\section*{Cube-root law for holes under nitrogen-vacancy self-compensation}

\subsection*{Statement}

A nitride contains a fixed density $N_A$ of single acceptors and exchanges nitrogen with a reservoir of activity $a_N$. Triply charged nitrogen vacancies, of density $[V^{3+}]$, are in equilibrium with the reservoir and with the holes, of density $p$. The defects are dilute and non-interacting, and the holes obey Boltzmann statistics. Conduction electrons and other donors, hydrogen included, are left out of the charge balance. All densities refer to the growth temperature $T$.

If the acceptors are fully ionised,
\begin{equation}
[V^{3+}]=\frac{Ap^3}{a_N},\qquad p+3\left(\frac{Ap^3}{a_N}\right)=N_A ,
\label{eq:balance}
\end{equation}
where $A$ is a mass-action constant. With $p_c=(a_N/A)^{1/2}/\sqrt{3}$, the hole density tends to $N_A$ for $N_A\ll p_c$, and for $N_A\gg p_c$
\begin{equation}
p\simeq\left(N_Ap_c^2\right)^{1/3}\left[1-\frac13\left(\frac{p_c}{N_A}\right)^{2/3}\right].
\label{eq:law}
\end{equation}
In this limit an eightfold increase of doping doubles the hole density. If the acceptors are half ionised at a hole density $p_1$, the cube-root law is confined to the window $p_c\ll p\ll p_1$, and a fourth-root law takes over above it.

\subsection*{Mass action}

Measure the Fermi energy $E_F$ upward from the valence-band edge, and write the nitrogen chemical potential as $\mu_N=\mu_N^\circ+kT\ln a_N$. Forming a vacancy gives one atom to the reservoir and three electrons to the Fermi level, so its formation free energy is
\begin{equation}
G_f=E_0+kT\ln a_N+3E_F ,
\end{equation}
with $E_0$ the value at $a_N=1$ and $E_F=0$. For a vacant fraction $c$ of the $N_s$ nitrogen sites per unit volume, the free energy per site is $cG_f+kT[c\ln c+(1-c)\ln(1-c)]$. Its minimum lies at $c/(1-c)=e^{-G_f/kT}$, so $[V^{3+}]=N_se^{-G_f/kT}$ for $c\ll1$. A parabolic valence band of mass $m_h$ gives
\begin{equation}
p=N_ve^{-E_F/kT},\qquad N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
Eliminating $E_F$ yields the first of Eqs.~\eqref{eq:balance}, with
\begin{equation}
A=\frac{N_s}{N_v^3}\,e^{-E_0/kT}.
\label{eq:A}
\end{equation}
The second is charge neutrality, $p+3[V^{3+}]=N_A$.

\subsection*{Dimensional analysis and the two limits}

The balance contains two densities, $p$ and $N_A$, and the coefficient $A/a_N$, which has the dimension of a volume squared. These form two dimensionless groups, $x=p/p_c$ and $\nu=N_A/p_c$, related by
\begin{equation}
x+x^3=\nu .
\label{eq:cubic}
\end{equation}
Doping, activity and temperature thus act on $x$ through the single parameter $\nu$. The left side increases monotonically, so the positive root is unique. The identity $\sinh3t=3\sinh t+4\sinh^3t$ gives it as
\begin{equation}
x=\frac{2}{\sqrt3}\sinh\left[\frac{1}{3}\operatorname{arsinh}\left(\frac{3\sqrt3}{2}\,\nu\right)\right].
\label{eq:closed}
\end{equation}

For $\nu\ll1$, iteration of $x=\nu-x^3$ gives
\begin{equation}
x=\nu-\nu^3+3\nu^5+O(\nu^7).
\end{equation}
For $\nu\gg1$, put $x=\nu^{1/3}(1+w)$, so that $(1+w)^3+\nu^{-2/3}(1+w)=1$. Matching the first three powers of $\nu^{-2/3}$ gives the coefficients $-1/3$, $0$ and $1/81$ in $w$:
\begin{equation}
x=\nu^{1/3}-\frac13\nu^{-1/3}+\frac1{81}\nu^{-5/3}+O(\nu^{-7/3}).
\end{equation}
The first two terms are Eq.~\eqref{eq:law}.

The compensated fraction of the acceptors is $3[V^{3+}]/N_A=x^2/(1+x^2)$. Define the crossover by half compensation: it lies at $x=1$, that is, at $N_A=2p_c$. At fixed doping the same point is $a_N=3(AN_A^2/4)$, with the cube-root regime at lower activity and the linear regime at higher activity.

\subsection*{Response to doping, activity and temperature}

Differentiating the balance gives
\begin{equation}
d\ln p=\frac{1+x^2}{1+3x^2}\,d\ln N_A+\frac{x^2}{1+3x^2}\,d\ln\frac{a_N}{A}.
\end{equation}
As $x$ grows, the doping exponent falls from $1$ through $1/2$ at the crossover to $1/3$. The activity exponent rises from $0$ through $1/4$ to $1/3$. In equilibrium with ideal nitrogen gas at pressure $P$, $a_N\propto P^{1/2}$, so strong compensation gives $p\propto P^{1/6}$.

Take $E_0$ and $m_h$ independent of temperature. Equation~\eqref{eq:A} then gives $d\ln A/d\ln T=E_0/kT-9/2$, and at fixed $a_N$ and $N_A$
\begin{equation}
\frac{\partial\ln p}{\partial\ln T}\to\frac32-\frac{E_0}{3kT}\qquad(x\gg1).
\label{eq:temp}
\end{equation}
In this limit a reduction of the growth temperature lowers $p$ if $E_0<9kT/2$ and raises it if $E_0>9kT/2$.

\subsection*{Incomplete ionisation}

An acceptor level $E_A$ with degeneracy factor $g$ has the ionised fraction $[1+ge^{(E_A-E_F)/kT}]^{-1}=(1+p/p_1)^{-1}$, where $p_1=(N_v/g)e^{-E_A/kT}$. This fraction multiplies $N_A$ in the balance and introduces a third group, $\eta=p_c/p_1$:
\begin{equation}
x(1+x^2)(1+\eta x)=\nu .
\label{eq:full}
\end{equation}
The doping exponent $m=\partial\ln p/\partial\ln N_A$ becomes
\begin{equation}
\frac1m=\frac{1+3x^2}{1+x^2}+\frac{\eta x}{1+\eta x}.
\label{eq:slope}
\end{equation}

Away from $x=1$ and $x=1/\eta$, one term dominates each bracket of Eq.~\eqref{eq:full}. Factoring these terms out leaves a power $x^j$ multiplied by $(1+\delta_1)(1+\delta_2)$, where each $\delta$ is the ratio of the smaller term to the larger. To first order $x=x_0[1-(\delta_1+\delta_2)/j]$, with the $\delta$ evaluated at the leading solution $x_0$. Four regimes result.

\begin{center}
\begin{tabular}{llll}
\hline
Regime & Conditions & $x_0$ & $1-x/x_0$\\
\hline
linear & $x\ll1$, $\eta x\ll1$ & $\nu$ & $x_0^2+\eta x_0$\\
square root & $x\ll1$, $\eta x\gg1$ & $(\nu/\eta)^{1/2}$ & $[x_0^2+(\eta x_0)^{-1}]/2$\\
cube root & $x\gg1$, $\eta x\ll1$ & $\nu^{1/3}$ & $[x_0^{-2}+\eta x_0]/3$\\
fourth root & $x\gg1$, $\eta x\gg1$ & $(\nu/\eta)^{1/4}$ & $[x_0^{-2}+(\eta x_0)^{-1}]/4$\\
\hline
\end{tabular}
\end{center}

The crossovers $p=p_c$ and $p=p_1$ lie at the dopings
\begin{equation}
N_{\mathrm{comp}}=2p_c(1+\eta),\qquad N_{\mathrm{ion}}=2p_1(1+\eta^{-2}).
\end{equation}
For $\eta\ll1$ the exponent passes through $1$, $1/3$ and $1/4$ as doping increases. For $\eta\gg1$ the sequence is $1$, $1/2$, $1/4$, with no cube-root window.

Inside the window both corrections lower $p$. Their sum $(x_0^{-2}+\eta x_0)/3$ is smallest at $x_0^3=2/\eta$. To leading order in $\eta$, the hole density therefore comes closest to the pure cube root at $N_A=2p_1$, where it falls short by the fraction $(\eta/2)^{2/3}$.

\subsection*{A second charge state}

Let the vacancy also have a singly charged state, with equal populations of the two states at $E_F=\varepsilon$. They differ by two electrons, so $[V^+]/[V^{3+}]=(p_t/p)^2$ with $p_t=N_ve^{-\varepsilon/kT}$. For fully ionised acceptors, neutrality becomes
\begin{equation}
bp+\frac{p^3}{p_c^2}=N_A,\qquad b=1+\frac{p_t^2}{3p_c^2}.
\end{equation}
This is Eq.~\eqref{eq:cubic} with $x=p/(b^{1/2}p_c)$ and $\nu=N_A/(b^{3/2}p_c)$. The cube-root asymptote is unchanged, but its onset moves from $2p_c$ to $2b^{3/2}p_c$, and the weak-doping limit becomes $p=N_A/b$. One has $b=2$ at $\varepsilon^*=kT\ln[N_v/(p_c\sqrt{3})]$, and Eq.~\eqref{eq:balance} is recovered for $\varepsilon-\varepsilon^*\gg kT$.

\subsection*{Numbers for a model of GaN:Mg}

Take $T=1150$ K. The assumed parameters are $m_h=1.5\,m_e$, $N_s=4 \times 10^{22}\ \mathrm{cm^{-3}}$, $E_A=0.2$ eV, $g=4$, $E_0=-1.0$ eV and $a_N=1$. The results belong to this model and not to the real material. The density scales are
\begin{equation}
N_v=3.46 \times 10^{20}\ \mathrm{cm^{-3}},\quad p_c=1.20 \times 10^{17}\ \mathrm{cm^{-3}},\quad p_1=1.15 \times 10^{19}\ \mathrm{cm^{-3}}.
\end{equation}
Thus $\eta=0.0104$, and a cube-root window opens at $N_{\mathrm{comp}}=2.42 \times 10^{17}\ \mathrm{cm^{-3}}$. Its upper end, $N_{\mathrm{ion}}=2.12 \times 10^{23}\ \mathrm{cm^{-3}}$, exceeds $N_s$, so the fourth-root regime lies outside the dilute range. The leading-order closest approach is at $N_A=2.3 \times 10^{19}\ \mathrm{cm^{-3}}$, with a shortfall of $3.0$\%.

The table gives hole densities for triply charged vacancies alone, with all densities in $\mathrm{cm^{-3}}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_A$ & $p_c\nu^{1/3}$ & $p$, Eq.~\eqref{eq:closed} & $p$, Eq.~\eqref{eq:full} & $m$, Eq.~\eqref{eq:slope}\\
\hline
$1 \times 10^{16}$ & $5.23 \times 10^{16}$ & $9.93 \times 10^{15}$ & $9.92 \times 10^{15}$ & $0.986$\\
$1 \times 10^{17}$ & $1.13 \times 10^{17}$ & $7.29 \times 10^{16}$ & $7.26 \times 10^{16}$ & $0.647$\\
$1 \times 10^{18}$ & $2.43 \times 10^{17}$ & $2.23 \times 10^{17}$ & $2.22 \times 10^{17}$ & $0.390$\\
$1 \times 10^{19}$ & $5.23 \times 10^{17}$ & $5.14 \times 10^{17}$ & $5.06 \times 10^{17}$ & $0.341$\\
$1 \times 10^{20}$ & $1.13 \times 10^{18}$ & $1.12 \times 10^{18}$ & $1.09 \times 10^{18}$ & $0.327$\\
\hline
\end{tabular}
\end{center}

The last decade of doping multiplies $p$ by $2.15$. At the highest doping $[V^{3+}]/N_s=7.5 \times 10^{-4}$ and $p/N_v=0.0031$, consistent with dilute vacancies and Boltzmann holes. The limiting temperature exponent of Eq.~\eqref{eq:temp} is $4.86$, so reduced-temperature growth at fixed activity lowers the hole density of the model.

The hole density $p$ is plotted against $N_A$ at $T=1150$ K and $a_N=1$ for triply charged vacancies alone, with full and with incomplete ionisation of the acceptors. It follows $N_A$ at weak doping, bends over near $N_{\mathrm{comp}}$, where $p=p_c$, and then runs just below the cube-root asymptote $(N_Ap_c^2)^{1/3}$. The two solutions nearly coincide: incomplete ionisation lowers $p$ by only $3.0$\% at $N_A=1 \times 10^{20}\ \mathrm{cm^{-3}}$.

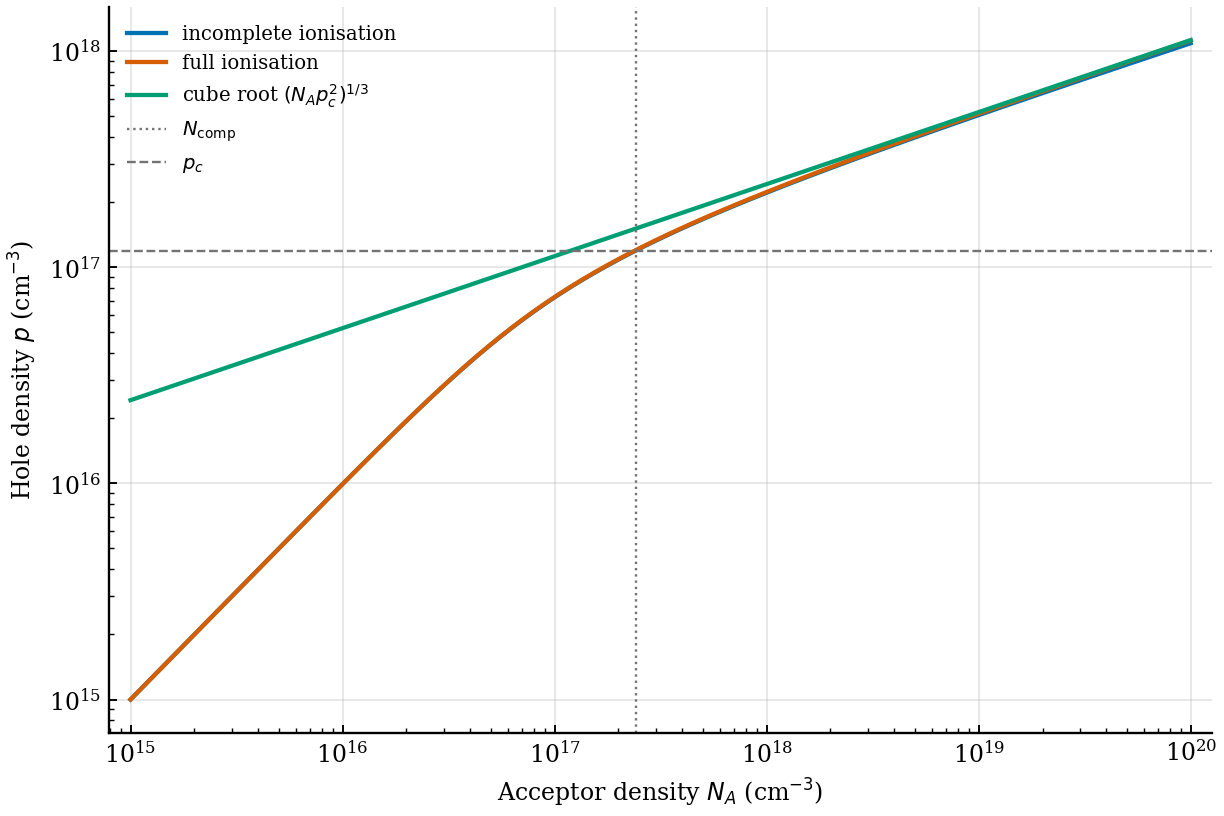

The electron density $n$ obeys $np=N_cN_ve^{-E_g/kT}$, where $N_c$ is defined like $N_v$ with an assumed electron mass of $0.2\,m_e$. Take the gap $E_g=3.44$ eV (compiled value for $300$ K, Wing 2021) and assume that it holds at the growth temperature. Then $n/p=5.0 \times 10^{-8}$ at the lowest doping and less at the others, consistent with omitting electrons from the balance.

For the second charge state the threshold is $\varepsilon^*=0.735$ eV. An assumed level $\varepsilon=0.6$ eV lies below it and gives $b=16.4$. With fully ionised acceptors, the onset of the cube-root law then moves from $2.39 \times 10^{17}$ to $1.58 \times 10^{19}\ \mathrm{cm^{-3}}$.